# How the photoyield of a contact responds to its barrier distribution

Model contact: Ni on n-type 4H-SiC at 150 K. Its barrier heights follow a Gaussian of width $s$ = 80 meV and assumed mean $m$ = 1.6 eV. Light of photon energy $h\nu$ = 1.7 eV makes the metal emit electrons over the barrier.

**Question.** In which direction, and by how much, does the yield move when one condition changes?

1. The width is halved to 40 meV.
2. The mean barrier rises by 20 meV.
3. The photon energy is lowered to the mean barrier.
4. The width is halved as in change 1, but with light of 2 eV before and after.
5. The temperature rises to 300 K.

Everything not named in a change stays fixed. All numerical responses below are those of the model contact. Its photon energies lie below the 4H-SiC band gap of 3.26 eV (compiled value, Deguchi 2016), and the metal is taken as the only emitter.

## The result to use

The yield is the number of emitted electrons per absorbed photon. Fowler's premises are:

- The metal is a free-electron metal with Fermi level $\mu$. At low temperature, the supply of electrons per unit of normal energy $E_n$ is proportional to $\mu-E_n$.
- Absorption adds $h\nu$ to the normal energy, with a probability independent of $E_n$.
- An electron crosses a barrier $\varphi$, measured from $\mu$, if $E_n+h\nu>\mu+\varphi$.

For $h\nu>\varphi$, one barrier height therefore gives

$$\int_{\mu+\varphi-h\nu}^{\mu}(\mu-E_n)\,dE_n=\tfrac12(h\nu-\varphi)^2 .$$

For $h\nu<\varphi$ the yield is zero. The factor $\tfrac12$ goes into a prefactor $C$, which is taken to be the same in all cases compared.

Now let patches of different barrier height emit independently under uniform light, weighted by area. Write $\varphi=m+sz$ with $z$ standard normal, and define $D=h\nu-m$. The quadratic law is applied to the whole Gaussian below $h\nu$, so the yield is $C\,Y$ with

$$Y(D,s)=\int_{-\infty}^{D/s}(D-sz)^2 g(z)\,dz,\qquad g(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}} .$$

Let $\Phi$ be the standard normal distribution function. With $a=D/s$, the three integrals needed are

$$\int_{-\infty}^{a}g\,dz=\Phi(a),\quad \int_{-\infty}^{a}zg\,dz=-g(a),\quad \int_{-\infty}^{a}z^2g\,dz=\Phi(a)-a\,g(a).$$

Expanding the square and collecting terms gives

$$\boxed{Y=(D^2+s^2)\,\Phi(D/s)+sD\,g(D/s)}$$

For $D/s\to\infty$ at fixed $s$, $Y-D^2\to s^2$.

## Predict first: three derivatives

Differentiation, with $g'(z)=-z\,g(z)$, gives

$$\frac{\partial Y}{\partial D}=2\left[D\,\Phi(D/s)+s\,g(D/s)\right],\qquad
\frac{\partial^2Y}{\partial D^2}=2\,\Phi(D/s),\qquad
\frac{\partial Y}{\partial (s^2)}=\Phi(D/s).$$

The first derivative is twice the integral of $(D-sz)\,g(z)$ over the emitting patches, where $D-sz$ is positive. All three derivatives are therefore positive, which settles the signs:

- **Changes 1 and 4:** a smaller width lowers the yield. The low-barrier patches gain more from the quadratic law than the high-barrier patches lose.
- **Changes 2 and 3:** a higher mean or a lower photon energy reduces $D$, and the yield falls. Equal shifts of $m$ upward and $h\nu$ downward have the same effect.
- **Change 5:** the boxed law contains no temperature. The thermal spread of the Fermi edge has to be added, as done below. Since $Y$ is convex in $D$, a symmetric spread raises the average.

## Then calculate

The starting point has $D$ = 100 meV and $D/s$ = 1.25. The boxed law gives $Y$ = 1.61 × 10⁴ meV².

**Change 1: narrower distribution.** As $s$ shrinks at positive $D$, $\Phi(D/s)$ grows from 0.894 to 0.994. The loss of $Y$ is the integral of $\Phi$ over $s^2$, so it lies between these two values times the drop in $s^2$, that is, between 4290 and 4770 meV². The boxed law gives a loss of 4530 meV², or 28.1% of the yield.

**Change 2: higher mean.** The slope at the starting point predicts a loss of 25.8%. Because the curve is convex, it lies above its tangent, and the true loss must be smaller. The boxed law gives 23.6%.

**Change 3: light at the mean barrier.** Here $D=0$ and $Y=s^2/2$. Half of the contact area still emits, so the yield does not vanish. It falls by 80.2%. A uniform barrier of height $m$ would give zero.

**Change 4: narrower distribution, higher photon energy.** At $D$ = 400 meV, $\Phi(D/s)$ is larger than in change 1 for every width along the way. The absolute loss is therefore larger: 4800 meV². It is bounded by the drop in $s^2$, while $Y$ itself has grown with $D^2$. The relative loss is 2.88%, smaller than in change 1.

**Change 5: warmer contact.** The Fermi function is a weighted sum of sharp steps at $\mu+k_BTu$, with weight

$$w(u)=\frac{1}{4\cosh^2(u/2)},\qquad \int_{-\infty}^{\infty}u^2w(u)\,du=\frac{\pi^2}{3}.$$

Each step shifts $D$ by $k_BTu$. Hence

$$Y_T=\int_{-\infty}^{\infty}w(u)\,Y(D+k_BTu,\,s)\,du .$$

Expansion to second order in $k_BT$ gives

$$Y_T\approx Y+\frac{\pi^2}{3}(k_BT)^2\,\Phi(D/s).$$

To this order, temperature acts like an addition of $\pi^2(k_BT)^2/3$ to $s^2$. Between 150 K and 300 K the expansion predicts a rise of 1470 meV². The full integral gives 1430 meV², which is a rise of 8.58%.

## Does the low-temperature law serve at the stated temperature?

At 150 K the integral for $Y_T$ exceeds the boxed law by 3.03% at the starting point. The table repeats every response with the thermal spread included. Negative entries are losses.

| Change | Low-temperature law, % | With thermal spread, % |
|---|---|---|
| 1. Width halved | −28.1 | −26.9 |
| 2. Mean raised | −23.6 | −23.1 |
| 3. Light at the mean barrier | −80.2 | −79.1 |
| 4. Width halved, higher photon energy | −2.88 | −2.88 |
| 5. Temperature raised | 0 | 8.58 |

The responses in rows 1 to 4 keep their signs when the thermal spread is included. Row 5 requires the thermal integral.

## Telling a width change from a mean change

Suppose the yield at 1.7 eV falls by the amount found in change 1. In the low-temperature law, a rise of the mean by 24.2 meV at unchanged width produces the same loss. One photon energy cannot separate the two causes.

A second reading at 2 eV can. There, the narrower distribution costs 2.88% of the yield, while the higher mean costs 11.3%. The reason follows from the limit $Y\to D^2+s^2$: a change of width alters a term that does not grow with $D$, whereas a shift of the mean alters $D^2$ by an amount that does.

Halving the width costs more of the yield than raising the mean by 24.2 meV when the photon energy is below 1.7 eV, and less when it is above. The plot shows both losses against photon energy in the low-temperature law, each starting from $m$ = 1.6 eV and $s$ = 80 meV. The curves cross at the first reading, which is why a second photon energy is needed to tell the causes apart.

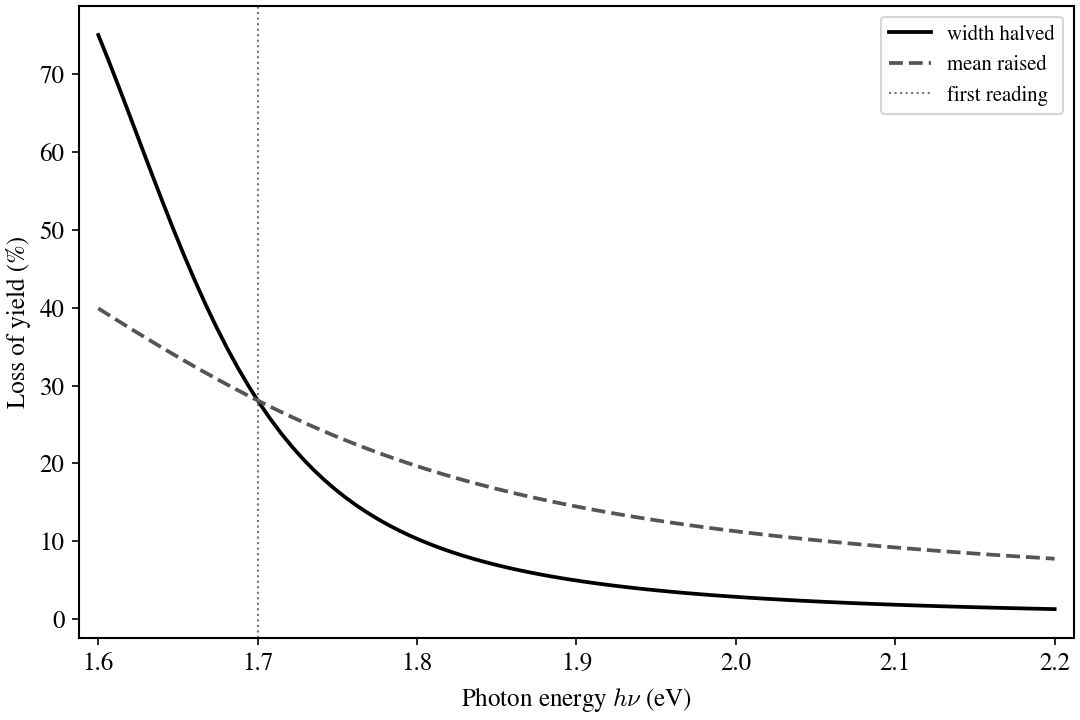

